# Initial-transient bias and the optimal discard time

A time average along a trajectory that starts away from equilibrium carries a systematic error from the start and a statistical error from the fluctuations. For an exponential relaxation from a start of equilibrium width, discarding the beginning of the record lowers the first and raises the second. We derive the discard time that minimises their combined effect, and then a criterion that locates it from the record's autocovariance, averaged over repetitions of the run.

## Premises

An observable $A(t)$ with equilibrium mean $\mu$ is recorded continuously for $0\le t\le T$, where $T$ is the run length. The part before the discard time $t_0$ is dropped, and $\mu$ is estimated by

$$
\bar A=\frac1L\int_{t_0}^{T}A(t)\,dt,\qquad L=T-t_0 . \tag{1}
$$

Angle brackets denote an average over independent repetitions of the run, with the same $t_0$ in each. Two premises define the dynamics.

**Premise 1.** The deviation $y=A-\mu$ obeys the linear Langevin equation

$$
dy=-\frac{y}{\tau}\,dt+\sqrt{\frac{2\sigma^2}{\tau}}\;dB, \tag{2}
$$

where $B(t)$ is a standard Wiener process, $\tau$ is the relaxation time and $\sigma^2$ is the equilibrium variance.

**Premise 2.** The initial value $y(0)$ is independent of the later noise and has mean $\Delta$ and variance $\sigma^2$. The starting ensemble thus has the equilibrium width and is displaced by the offset $\Delta$.

Multiplying Eq. (2) by $e^{t/\tau}$ and integrating gives

$$
y(t)=y(0)\,e^{-t/\tau}+\sqrt{\frac{2\sigma^2}{\tau}}\int_0^t e^{-(t-u)/\tau}\,dB(u).
$$

The stochastic integral has zero mean, so $\langle y(t)\rangle=\Delta e^{-t/\tau}$. The two terms are independent, and for $t\le t'$ the Itô isometry gives the covariance

$$
\operatorname{Cov}[y(t),y(t')]=\sigma^2e^{-(t+t')/\tau}+\frac{2\sigma^2}{\tau}\int_0^t e^{-(t+t'-2u)/\tau}\,du=\sigma^2e^{-(t'-t)/\tau}.
$$

This is a function of the time difference. The record is therefore the sum of the equilibrium mean, a deterministic transient and a stationary fluctuation $\xi$ of zero mean:

$$
A(t)=\mu+\Delta e^{-t/\tau}+\xi(t),\qquad C(s)\equiv\langle\xi(t)\,\xi(t+s)\rangle=\sigma^2e^{-|s|/\tau}. \tag{3}
$$

## Bias, variance and mean-square error

Define the bias $b=\langle\bar A\rangle-\mu$ and the variance $V=\langle(\bar A-\langle\bar A\rangle)^2\rangle$. In the square of $\bar A-\mu=b+(\bar A-\langle\bar A\rangle)$ the cross term averages to zero, so the mean-square error is

$$
\mathrm{MSE}(t_0)=\langle(\bar A-\mu)^2\rangle=b^2+V. \tag{4}
$$

Let $d=\Delta e^{-t_0/\tau}$ be the offset that remains when averaging begins. Inserting Eq. (3) into Eq. (1) gives

$$
b=\frac1L\int_{t_0}^{T}\Delta e^{-t/\tau}\,dt=\frac{d\,\tau}{L}\left(1-e^{-L/\tau}\right). \tag{5}
$$

The variance is $L^{-2}$ times the integral of $C(t-t')$ over the square $t_0\le t,t'\le T$. Pairs of times separated by $s>0$ occur along a length $L-s$ and in two orders, so

$$
V=\frac{2}{L}\int_0^L\left(1-\frac sL\right)C(s)\,ds=\frac{2\sigma^2\tau}{L}-\frac{2\sigma^2\tau^2}{L^2}\left(1-e^{-L/\tau}\right). \tag{6}
$$

The substitution $s=Lw$ turns this into $V=2\sigma^2\int_0^1(1-w)\,e^{-Lw/\tau}\,dw$. The integrand decreases with $L$, so every discard raises the variance.

For $L\gg\tau$, the leading terms of Eqs. (5) and (6) give

$$
\mathrm{MSE}(t_0)\simeq\left[\frac{\Delta\,\tau\,e^{-t_0/\tau}}{T-t_0}\right]^2+\frac{2\sigma^2\tau}{T-t_0}. \tag{7}
$$

The term $-2\sigma^2\tau^2/L^2$ of Eq. (6), which Eq. (7) omits, has the same order in $1/L$ as the squared bias. We therefore keep it in the minimisation.

## The optimal discard time

Put $x=t_0/\tau$ and $r=|\Delta|/\sigma$, and let $T$ grow at fixed $t_0$. The terms in $e^{-L/\tau}$ vanish faster than any power of $1/T$, and $1/L=1/T+t_0/T^2+O(T^{-3})$. Equations (4)–(6) become

$$
\mathrm{MSE}=\frac{2\sigma^2\tau}{T}+\frac{\sigma^2\tau^2}{T^2}\,\bigl[F(x)-2\bigr]+O(T^{-3}),\qquad F(x)=2x+r^2e^{-2x}. \tag{8}
$$

In $F$, the term $2x$ is the cost of the lost data and the exponential is the squared bias. The constant $-2$ comes from the term omitted in Eq. (7). It does not move the minimum, so Eq. (7) has the same minimiser in this limit.

The derivatives are $F'=2-2r^2e^{-2x}$ and $F''=4r^2e^{-2x}$. If $r\le1$, then $F'\ge0$ for all $x\ge0$, and the best choice is $t_0=0$. If $r>1$, the convex function $F$ has its minimum at $x=\ln r$, that is, at

$$
\boxed{\,t_0^{*}=\tau\ln\frac{|\Delta|}{\sigma}\,}\qquad(|\Delta|>\sigma,\quad T-t_0^*\gg\tau). \tag{9}
$$

Discard times that grow with $T$ need a separate argument, because the expansion was made at fixed $t_0$. Choose a fixed number $X$. For all $t_0\ge X\tau$, the MSE is at least the variance at $L=T-X\tau$, since $V$ decreases with $L$. The expansion of this bound is Eq. (8) with $2X$ in place of $F$. Once $2X$ exceeds the least value of $F$, the bound lies above the minimum already found. Equation (9) is therefore the global minimum as $T\to\infty$.

At the optimum $|d|=\sigma$: averaging should begin when the transient has decayed to the size of one equilibrium fluctuation. This time is independent of $T$. The remaining bias is $|b|\simeq\sigma\tau/L$, so that $b^2/V\simeq\tau/(2L)\ll1$.

**Correction for a finite run.** With $\ell=L/\tau$ and the terms in $e^{-\ell}$ dropped, $\mathrm{MSE}/\sigma^2=2/\ell+(r^2e^{-2x}-2)/\ell^2$. Since $d\ell/dx=-1$,

$$
\frac{d}{dx}\frac{\mathrm{MSE}}{\sigma^2}=\frac{2}{\ell^3}\left[(\ell-2)-(\ell-1)\,r^2e^{-2x}\right].
$$

This vanishes at $x=\ln r+\tfrac12\ln[(\ell-1)/(\ell-2)]=\ln r+1/(2\ell)+O(\ell^{-2})$. To first order, the optimum lies later than Eq. (9) by $\tau^2/(2L)$.

**Cost of missing the optimum.** Setting $x=\ln r+\varepsilon$ in Eq. (8) gives

$$
\mathrm{MSE}(t_0^*+\varepsilon\tau)-\mathrm{MSE}(t_0^*)\simeq\frac{\sigma^2\tau^2}{T^2}\left(2\varepsilon+e^{-2\varepsilon}-1\right). \tag{10}
$$

The penalty grows linearly for a late start of the average and exponentially for an early one. For $\varepsilon>0$, the bracket at $-\varepsilon$ exceeds that at $+\varepsilon$ by $2\sinh2\varepsilon-4\varepsilon>0$. Discarding too little costs more than discarding too much by the same amount.

**A different starting width.** If $y(0)$ has variance $\sigma_0^2$ instead of $\sigma^2$, the covariance gains the term $(\sigma_0^2-\sigma^2)e^{-(t+t')/\tau}$. This has the same time dependence as the product of the mean deviations, $\Delta^2e^{-(t+t')/\tau}$. The MSE thus keeps its form, with $\Delta^2$ replaced by $\Delta^2+\sigma_0^2-\sigma^2$. For a sharp initial value, $\sigma_0=0$, the optimum is $\tfrac12\tau\ln(r^2-1)$ when $r^2>2$, which approaches Eq. (9) for $r\gg1$. In what follows we return to Premise 2.

## The error without a discard

For $t_0=0$ and $T\gg\tau$, Eqs. (5) and (6) give

$$
b\simeq\frac{\Delta\,\tau}{T},\qquad \sqrt V\simeq\sigma\sqrt{\frac{2\tau}{T}},\qquad \frac{b^2}{V}\simeq\frac{T_\times}{T},\qquad T_\times=\frac{\tau\Delta^2}{2\sigma^2}. \tag{11}
$$

The transient decays exponentially, but its area $\Delta\tau$ stays in the integral, so the bias falls as $1/T$. The noise falls as $T^{-1/2}$ and exceeds the bias for $T>T_\times$. Outrunning the transient in this way takes a time proportional to $r^2$, whereas discarding it takes a time proportional to $\ln r$.

If $A$ is a per-atom quantity of an $N$-atom system, with $\Delta$ and $\tau$ independent of $N$ and $\sigma^2\propto1/N$, then $T_\times$ grows in proportion to $N$ and $t_0^*$ grows as $\tfrac12\tau\ln N$.

## Fast fluctuations and the statistical inefficiency

To relate the optimum to the correlations of the record, we let the fluctuations have a second time scale.

**Premise 3.** The observable also contains an independent stationary fluctuation with zero mean, variance $\sigma_f^2$ and exponential correlation time $\tau_f<\tau$. From here on $\xi$ denotes the sum of the two fluctuations, with

$$
C(s)=\sigma^2e^{-|s|/\tau}+\sigma_f^2e^{-|s|/\tau_f}. \tag{12}
$$

Define

$$
C_0=\sigma^2+\sigma_f^2,\qquad \Gamma=2\int_0^\infty C(s)\,ds=2\left(\sigma^2\tau+\sigma_f^2\tau_f\right),\qquad g_{\rm eq}=\frac{\Gamma}{C_0}. \tag{13}
$$

The bias is unchanged, and the variance is the sum of two terms of the form (6). For $L\gg\tau$ it is $V\simeq\Gamma/L=C_0/(L/g_{\rm eq})$, the variance of a mean of $L/g_{\rm eq}$ independent samples. The quantity $g_{\rm eq}$ is the statistical inefficiency. In our convention it is a time, twice the integrated autocorrelation time.

The expansion that led to Eq. (8) now reads

$$
\mathrm{MSE}=\frac{\Gamma}{T}+\frac{\Gamma t_0+d^2\tau^2+K}{T^2}+O(T^{-3}), \tag{14}
$$

with the constant $K=-2\int_0^\infty s\,C(s)\,ds=-2(\sigma^2\tau^2+\sigma_f^2\tau_f^2)$. The derivative of $d^2$ with respect to $t_0$ is $-2d^2/\tau$, so the minimum lies at $d^2=\Gamma/(2\tau)$:

$$
t_0^*=\tau\ln\frac{|\Delta|}{\sigma_e},\qquad \sigma_e^2=\frac{\Gamma}{2\tau}=\sigma^2+\sigma_f^2\,\frac{\tau_f}{\tau}, \tag{15}
$$

provided $|\Delta|>\sigma_e$. Because $\Gamma t_0+d^2\tau^2=\sigma_e^2\tau^2[2x+(\Delta/\sigma_e)^2e^{-2x}]$, Eqs. (9)–(11) carry over with $\sigma_e$ in place of $\sigma$.

## Locating the optimum from the averaged autocovariance

Equation (15) contains the parameters of the model. The criteria of this section use instead the average, over repetitions of the run, of the autocovariance of the retained record about its own mean,

$$
\hat C(s)=\frac1L\int_{t_0}^{T-s}\bigl[A(t)-\bar A\bigr]\bigl[A(t+s)-\bar A\bigr]\,dt . \tag{16}
$$

**Premise 4.** The criteria below are evaluated with the average $\langle\hat C(s)\rangle$, integrated up to a lag cutoff $W$ with $\tau\ll W\ll L$. We expand for large $T$ at fixed $t_0$ and $W$, and then drop terms that vanish exponentially with $W/\tau$.

Equation (16) is quadratic in the record. Products of the transient with $\xi$ average to zero, so the two contribute separately. With $u=t-t_0$, the transient contributes

$$
\frac1L\int_0^{L-s}\left(d\,e^{-u/\tau}-b\right)\left(d\,e^{-(u+s)/\tau}-b\right)du=\frac{d^2\tau}{2L}\,e^{-s/\tau}+O(L^{-2}),
$$

where the terms containing $b$ are of order $L^{-2}$ because $b=O(1/L)$.

The fluctuation contributes four terms. Let $\bar\xi$ be its mean over the retained record. The product $\xi(t)\xi(t+s)$ gives $(1-s/L)\,C(s)$. Each of the two cross terms gives $-\Gamma/L$, since $\langle\xi(t)\bar\xi\rangle=L^{-1}\int_{t_0}^TC(t-t')\,dt'$ equals $\Gamma/L$ apart from end corrections, which enter Eq. (16) at order $L^{-2}$. The term $\bar\xi^2$ gives $+\Gamma/L$. Adding all contributions,

$$
\langle\hat C(s)\rangle=C(s)+\frac1L\left[\tfrac12d^2\tau\,e^{-s/\tau}-s\,C(s)-\Gamma\right]+O(L^{-2}). \tag{17}
$$

The apparent variance $\tilde C_0=\langle\hat C(0)\rangle$ and the apparent integral $\tilde\Gamma=2\int_0^W\langle\hat C(s)\rangle\,ds$ are, to first order in $1/L$,

$$
\tilde C_0=C_0+\frac{\tfrac12d^2\tau-\Gamma}{L},\qquad \tilde\Gamma=\Gamma+\frac{d^2\tau^2+K-2W\Gamma}{L}. \tag{18}
$$

Their ratio $g(t_0)=\tilde\Gamma/\tilde C_0$ is the apparent statistical inefficiency of the retained record. Treating that record as stationary assigns to $\bar A$ the squared standard error $\tilde\Gamma/L$. Comparison of Eq. (18) with Eq. (14) shows that

$$
\frac{\tilde C_0\,g(t_0)}{T-t_0}=\mathrm{MSE}(t_0)-\frac{2W\Gamma}{T^2}+O(T^{-3}). \tag{19}
$$

The transient thus inflates the apparent squared error by the squared bias. The remaining difference is independent of $t_0$, so minimising the left side of Eq. (19) yields $t_0^*$.

If the variation of $\tilde C_0$ with $t_0$ is disregarded, this minimisation becomes the maximisation of the effective number of samples,

$$
N_{\rm eff}(t_0)=\frac{T-t_0}{g(t_0)} .
$$

To find the effect of that simplification, expand $\ln N_{\rm eff}=\ln L+\ln\tilde C_0-\ln\tilde\Gamma$ with Eq. (18). At order $1/T$ the terms that depend on $t_0$ are $-t_0+d^2\tau/(2C_0)-d^2\tau^2/\Gamma$, so

$$
\ln N_{\rm eff}=\ln\frac{T}{g_{\rm eq}}-\frac1T\left[t_0+(1-q)\,\frac{d^2\tau^2}{\Gamma}+\kappa\right]+O(T^{-2}),\qquad q=\frac{g_{\rm eq}}{2\tau}=\frac{\sigma_e^2}{C_0}. \tag{20}
$$

Here $\kappa$ is independent of $t_0$, and $0<q\le1$ because $\tau_f<\tau$. The bracket is least at $(1-q)\,d^2=\sigma_e^2$. The maximum of $N_{\rm eff}$ therefore lies at

$$
\boxed{\,t_g=t_0^*+\frac{\tau}{2}\ln(1-q)\,} \tag{21}
$$

when this is positive, and at $t_0=0$ otherwise.

Maximising $(T-t_0)/g(t_0)$ reproduces the optimum when $q\ll1$, that is, when the transient is slow compared with the integrated autocorrelation time. By Eq. (10), a positive $t_g$ raises the MSE above its minimum by $(\sigma_e\tau/T)^2[\ln(1-q)+q/(1-q)]$, and this bracket is $q^2/2$ to leading order.

For a single time scale, $\sigma_f=0$ and $q=1$. The transient then adds to Eq. (17) a term with the same shape as $C(s)$, which cancels from the ratio $g(t_0)$ at this order, and the maximum of $N_{\rm eff}$ lies at $t_0=0$. The criterion of Eq. (19), which keeps the factor $\tilde C_0$, yields $t_0^*$ in this case too.

## Illustration: the energy of liquid silicon after melting

Consider a model of a thermostatted cell of silicon atoms that was started on the diamond lattice and has melted. Let $A$ be the potential energy per atom, with $t=0$ at the end of melting, and let it obey Premises 1–3. All five parameters are assumed, so the results are those of the model and are not properties of real silicon.

The assumed offset is $\Delta=$ −300 meV, so the energy starts below its equilibrium value in the liquid. The slow mode, representing structural relaxation, has the assumed values $\tau=$ 2 ps and $\sigma=$ 5 meV. The fast mode, representing vibrations, has the assumed values $\tau_f=$ 0.05 ps and $\sigma_f=$ 10 meV. The run length is $T=$ 500 ps.

Equations (13), (15) and (20) give $\sigma_e=$ 5.24 meV, $g_{\rm eq}=$ 0.88 ps and $q=$ 0.22. The optimal discard time is $t_0^*=$ 8.09 ps, and Eq. (21) gives $t_g=$ 7.84 ps. The table lists the errors per atom from Eqs. (4)–(6), with both modes in the variance and no expansion in $1/L$.

| Choice | $t_0$ (ps) | Bias $b$ (meV) | Noise $\sqrt V$ (meV) | $\sqrt{\mathrm{MSE}}$ (meV) |
|---|---|---|---|---|
| No discard | 0 | −1.20 | 0.468 | 1.29 |
| $t_0^*/2$ | 4.05 | −0.160 | 0.470 | 0.497 |
| $t_g$ | 7.84 | −0.0241 | 0.472 | 0.473 |
| $t_0^*$ | 8.09 | −0.0213 | 0.472 | 0.472 |
| $2t_0^*$ | 16.2 | −3.79 × 10⁻⁴ | 0.476 | 0.476 |

Numerical minimisation of the unexpanded MSE gives $t_0=$ 8.10 ps. Numerical maximisation of $N_{\rm eff}$, using the average of Eq. (16) without expansion in $1/L$ and a cutoff $W=$ 10 ps, gives $t_0=$ 7.93 ps. At this time, and at $t_g$, the root-mean-square error exceeds its minimum by less than one part in a thousand. Halving the optimal discard time costs more than doubling it.

The plot below shows the excess of the MSE over its value at $t_0^*$, as a percentage of that value, against the discard time for the assumed parameters and $T=$ 500 ps. Equation (10), with $\sigma_e$ in place of $\sigma$, closely follows the unexpanded result: the penalty rises exponentially for an early start of the average and only linearly for a late one. The time $t_g$ precedes $t_0^*$ by 0.25 ps and lies in the flat bottom of the curve.

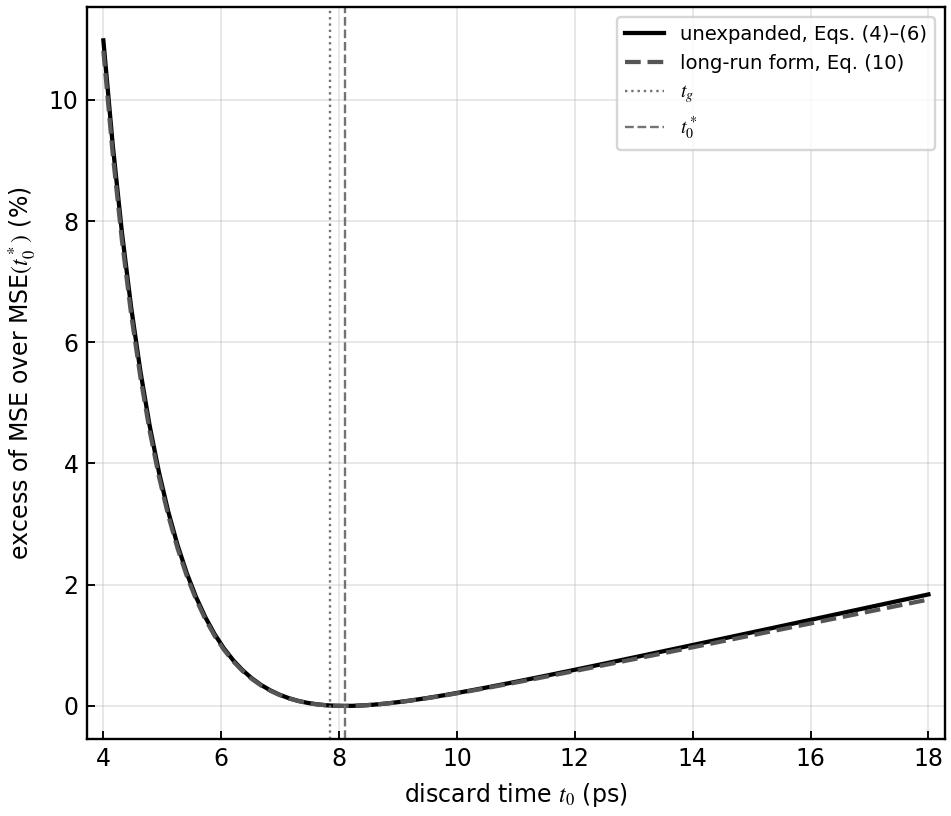

Without a discard the bias exceeds the noise, and by Eq. (11) the run would have to reach $T_\times=$ 3.27 ns for the two to become equal. Discarding the first 1.6 % of the record lowers the root-mean-square error of the model's liquid energy from 1.29 to 0.472 meV per atom, a factor of 2.7.